\section*{Optical absorption of the small on-site bipolaron}

\subsection*{1. Model and result}

An oxygen-deficient memory oxide of the WO$_{3-x}$ kind is modelled by one orbital and one local vibration per metal site. Sites 1 and 2 are neighbours at distance $a$. At zero transfer,
\begin{equation}
H_0=\sum_{j=1,2}\left[\hbar\omega\, b_j^\dagger b_j-g\hbar\omega\, n_j(b_j+b_j^\dagger)+U n_{j\uparrow}n_{j\downarrow}\right],\qquad E_p=g^2\hbar\omega .
\label{H}
\end{equation}

Conventions:
\begin{itemize}
\item $n_j=n_{j\uparrow}+n_{j\downarrow}$, $g>0$, and the zero-point energy is left out.
\item $(n_1,n_2)$ denotes the electron configuration.
\item $E=\hbar\Omega$ is the photon energy, $t$ the transfer integral, $\tau$ time and $T$ temperature.
\end{itemize}

The bipolaron is $(2,0)$. Light moves one electron to the empty neighbour, $(2,0)\to(1,1)$. For the single polaron the process is $(1,0)\to(0,1)$.

Let $|i\rangle$ be the vibrational states of the initial configuration, with thermal weights $p_i$, and $|f\rangle$ those of the final one. The normalised band is
\begin{equation}
L(E)=\sum_{i,f}p_i\,|\langle f|i\rangle|^2\,\delta(E-E_f+E_i).
\label{L}
\end{equation}

\textbf{Result.} For $U<2E_p$:
\begin{equation}
\bar E=4E_p-U,\qquad s^2=2E_p\hbar\omega\coth\frac{\hbar\omega}{2k_BT},\qquad E_0=2E_p-U .
\label{R}
\end{equation}
Here $\bar E$ is the centre, $s^2$ the variance and $E_0$ the zero-phonon energy, which is the lower edge at $T=0$. The single polaron has the same $s^2$, centre $2E_p$ and zero-phonon energy 0.

\textbf{From $L$ to absorbed power.} A field of amplitude $F$ along the bond has a vector potential of amplitude $F/\Omega$. The current operator moves one electron with amplitude $eat/\hbar$ per spin. Its squared matrix element is $\nu(eat/\hbar)^2$, with $\nu=2$ for the bipolaron (two spins can move, and the final state is a singlet) and $\nu=1$ for the polaron. The golden rule gives the power absorbed in upward transitions,
\begin{equation}
P(\Omega)=\frac{\nu\pi e^2a^2t^2F^2}{2\hbar^2\,\Omega}\,L(\hbar\Omega).
\label{P}
\end{equation}
The centre in \eqref{R} therefore belongs to $L\propto\Omega P$.

\subsection*{2. Route A: displaced oscillators}

\textbf{Levels.} Completing the square in \eqref{H} gives, for each site,
\begin{equation}
\hbar\omega(b_j^\dagger-gn_j)(b_j-gn_j)-n_j^2E_p+U n_{j\uparrow}n_{j\downarrow}.
\end{equation}
The lowest energies are $U-4E_p$ for $(2,0)$ and $-2E_p$ for $(1,1)$. Their difference is $E_0=2E_p-U$. Hence $(2,0)$ lies below $(1,1)$ when $U<2E_p$.

\textbf{Zero temperature.} Let $B_j=b_j-gn_j^{f}$ be the phonon operator of the final configuration. The initial ground state obeys $b_j|i\rangle=gn_j^{i}|i\rangle$, so
\begin{equation}
B_j|i\rangle=\alpha_j|i\rangle,\qquad \alpha_j=g(n_j^{i}-n_j^{f}),\qquad (\alpha_1,\alpha_2)=(g,-g).
\end{equation}
This is a coherent state of the final oscillators. The phonon number on each site is Poisson distributed with mean $g^2$. The sum of two independent Poisson numbers is again Poisson, with mean $S=2g^2=2E_p/\hbar\omega$:
\begin{equation}
L(E)=\sum_{m=0}^{\infty}e^{-S}\frac{S^m}{m!}\,\delta(E-E_0-m\hbar\omega).
\end{equation}
The band starts at $E_0$. Its centre is $E_0+S\hbar\omega=4E_p-U$ and its variance is $S(\hbar\omega)^2=2E_p\hbar\omega$.

\textbf{Finite temperature.} Write \eqref{L} as a Fourier integral,
\begin{equation}
L(E)=\int_{-\infty}^{\infty}\frac{d\tau}{2\pi\hbar}\,e^{i(E-E_0)\tau/\hbar}\,\Phi_1(\tau)\Phi_2(\tau).
\end{equation}
For one site let $c$ be the phonon operator of the initial configuration, so that $B=c+\alpha$. With $D=e^{\alpha(c^\dagger-c)}$ one has $D^\dagger cD=c+\alpha$, and
\begin{equation}
\Phi=\left\langle e^{i\omega\tau c^\dagger c}\,D^\dagger e^{-i\omega\tau c^\dagger c}\,D\right\rangle
=\left\langle e^{-\alpha(c^\dagger z-cz^*)}\,e^{\alpha(c^\dagger-c)}\right\rangle,\qquad z=e^{i\omega\tau}.
\end{equation}
The commutator of the two exponents is $-2i\alpha^2\sin\omega\tau$, a number. The exponentials combine to
\begin{equation}
\Phi=e^{-i\alpha^2\sin\omega\tau}\left\langle e^{\beta c^\dagger-\beta^*c}\right\rangle,\qquad \beta=\alpha(1-z),\quad |\beta|^2=2\alpha^2(1-\cos\omega\tau).
\end{equation}
The thermal average of a harmonic oscillator is $e^{-|\beta|^2(\bar n+1/2)}$, with $\bar n=1/(e^{\hbar\omega/k_BT}-1)$. The product over both sites is
\begin{equation}
\Phi_1\Phi_2=\exp\left\{S\left[(\bar n+1)(e^{-i\omega\tau}-1)+\bar n(e^{i\omega\tau}-1)\right]\right\}.
\label{Phi}
\end{equation}
This is the characteristic function of $m=m_+-m_-$, where $m_+$ and $m_-$ are independent Poisson numbers with means $S(\bar n+1)$ and $S\bar n$. The line at $E_0+m\hbar\omega$ has weight
\begin{equation}
w_m=e^{-S(2\bar n+1)}\left(\frac{\bar n+1}{\bar n}\right)^{m/2}I_{|m|}\!\left(2S\sqrt{\bar n(\bar n+1)}\right),
\end{equation}
with $I_{|m|}$ the modified Bessel function. For $T>0$ lines with $m<0$ appear below $E_0$. Means subtract and variances add:
\begin{equation}
\langle m\rangle=S,\qquad \mathrm{var}\,m=S(2\bar n+1)=S\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
Multiplication by $\hbar\omega$ and $(\hbar\omega)^2$ gives \eqref{R}.

\textbf{Gaussian limit.} The cumulants of $m$ are $\kappa_r=S[(\bar n+1)+(-1)^r\bar n]$, so that
\begin{equation}
\frac{|\kappa_r|}{\kappa_2^{r/2}}\le\left[S(2\bar n+1)\right]^{1-r/2},\qquad r\ge3 .
\end{equation}
For $S(2\bar n+1)\to\infty$ these ratios vanish, and so does the line spacing in units of $s$. The envelope tends to a Gaussian.

\textbf{Single polaron.} $(1,0)\to(0,1)$ has the same $(\alpha_1,\alpha_2)=(g,-g)$, hence the same $\Phi_1\Phi_2$. Both configurations have the lowest energy $-E_p$. The zero-phonon energy is 0 and the centre is $S\hbar\omega=2E_p$.

\subsection*{3. Route B: energy surfaces and moments}

\textbf{Surfaces.} Use the coordinates $x_j=(b_j+b_j^\dagger)/\sqrt2$. The potential energies are
\begin{align}
V_{20}&=\tfrac12\hbar\omega(x_1^2+x_2^2)-2\sqrt2\,g\hbar\omega\,x_1+U,\\
V_{11}&=\tfrac12\hbar\omega(x_1^2+x_2^2)-\sqrt2\,g\hbar\omega\,(x_1+x_2).
\end{align}
The minima lie at $(2\sqrt2g,0)$ and $(\sqrt2g,\sqrt2g)$, with energies $U-4E_p$ and $-2E_p$. Both surfaces have the same curvature, so the zero-point energies cancel and the zero-phonon energy is $2E_p-U$.

\textbf{Vertical gap.} The quadratic terms cancel:
\begin{equation}
G=V_{11}-V_{20}=\sqrt2\,g\hbar\omega\,(x_1-x_2)-U .
\label{G}
\end{equation}

\textbf{Moments.} Let $H_i$ and $H_f=H_i+G$ be the vibrational Hamiltonians, and $\Delta=H_i-E_i$. Completeness of the final states in \eqref{L} gives
\begin{equation}
\int E^kL(E)\,dE=\sum_ip_i\langle i|(G+\Delta)^k|i\rangle .
\label{M}
\end{equation}
Since $\Delta|i\rangle=0$, the first two moments are $\langle G\rangle$ and $\langle G^2\rangle$. Centre and variance of the band are those of $G$.

\textbf{Thermal coordinates.} By Mehler's formula, the thermal density of each $x_j$ is a Gaussian about the minimum of $V_{20}$, with variance
\begin{equation}
\langle\delta x_j^2\rangle=\tfrac12\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
The two coordinates are independent. From \eqref{G},
\begin{align}
\langle G\rangle&=\sqrt2\,g\hbar\omega\cdot2\sqrt2\,g-U=4E_p-U,\\
\mathrm{var}\,G&=2g^2(\hbar\omega)^2\left(\langle\delta x_1^2\rangle+\langle\delta x_2^2\rangle\right)=2E_p\hbar\omega\coth\frac{\hbar\omega}{2k_BT}.
\end{align}

\textbf{Shape.} Drop $\Delta$ from \eqref{M} for all $k$. Then $L(E)$ is the distribution of $G$, which is linear in Gaussian variables:
\begin{equation}
L(E)=\frac{1}{\sqrt{2\pi s^2}}\exp\left[-\frac{(E-4E_p+U)^2}{2s^2}\right].
\label{Gauss}
\end{equation}
The first term lost is in $k=3$:
\begin{equation}
\langle G\Delta G\rangle=\tfrac12\langle[G,[H_i,G]]\rangle=2E_p(\hbar\omega)^2 .
\end{equation}
It equals the third cumulant $S(\hbar\omega)^3$ of route A.

\textbf{Single polaron.} The gap is $V_{01}-V_{10}=\sqrt2\,g\hbar\omega(x_1-x_2)$, taken about $(\sqrt2g,0)$. Its mean is $2E_p$ and its variance is again $s^2$.

\subsection*{4. Consequences and numbers}

The bipolaron band lies above the polaron band by $2E_p-U$. This is the energy needed to split the bipolaron into two relaxed polarons.

With the Gaussian \eqref{Gauss}, $P\propto L/\Omega$ has a local maximum, for $\bar E>2s$, at
\begin{equation}
E_{\max}=\tfrac12\left(\bar E+\sqrt{\bar E^2-4s^2}\right)<\bar E .
\end{equation}

Assumed model parameters are $E_p=$ 0.4 eV, $U=$ 0.3 eV and $\hbar\omega=$ 60 meV; the temperature is 300 K. They give $S=$ 13.3 and the following values in eV.

\begin{center}
\begin{tabular}{lcc}
 & bipolaron & single polaron\\ \hline
zero-phonon energy & 0.500 & 0\\
centre of $L$ & 1.30 & 0.800\\
standard deviation $s$ & 0.242 & 0.242\\
full width at half maximum (Gaussian) & 0.569 & 0.569\\
maximum of $P$ (Gaussian) & 1.25 & 0.719
\end{tabular}
\end{center}

The skewness $\kappa_3/\kappa_2^{3/2}$ of the line spectrum is 0.204; that of the Gaussian is 0.

The photon energy $E$ is varied across both bands at fixed $E_p=$ 0.4 eV, $U=$ 0.3 eV, $\hbar\omega=$ 60 meV and $T=$ 300 K; the curves are the Gaussians and the points the line weights of route A divided by the line spacing, $w_m/\hbar\omega$. The two bands have the same shape, and the bipolaron band lies higher by $2E_p-U=$ 0.500 eV. The skewness shows in the points, which lie slightly above the Gaussian on the low-energy side of each centre and slightly below it on the high-energy side, before the order reverses in the tails.

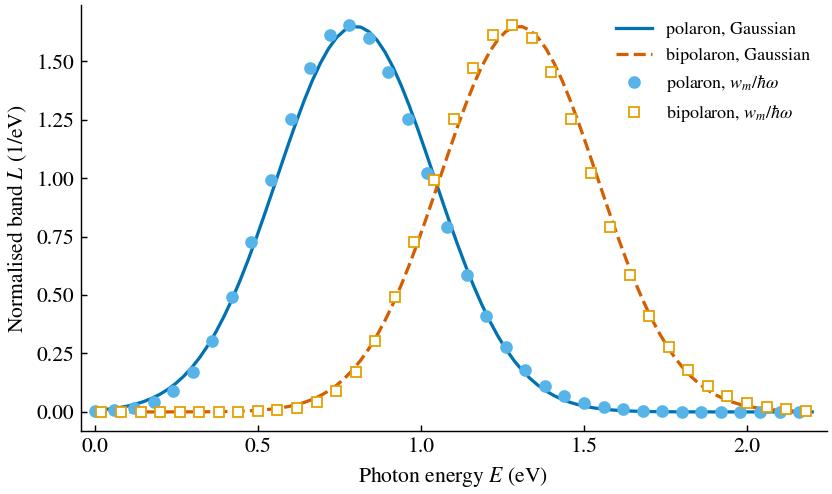

\subsection*{5. What each route assumes}

\textbf{Both routes:}
\begin{itemize}
\item one harmonic mode per site, linear coupling, and the same $\omega$ in every charge state;
\item $t$ enters the transition amplitude and is left out of the initial and final energies;
\item the electronic matrix element does not depend on the coordinates (Condon approximation);
\item the neighbour is empty, there is no repulsion between neighbouring sites, and the vibrations are in thermal equilibrium within the initial configuration.
\end{itemize}

\textbf{Route A} adds no assumption for the line weights. Its Gaussian envelope needs $S\coth(\hbar\omega/2k_BT)\to\infty$.

\textbf{Route B} adds no assumption for centre, variance and zero-phonon energy. Its Gaussian shape needs $\Delta$ to be dropped from the moments with $k\ge3$, which removes the phonon lines and the skewness.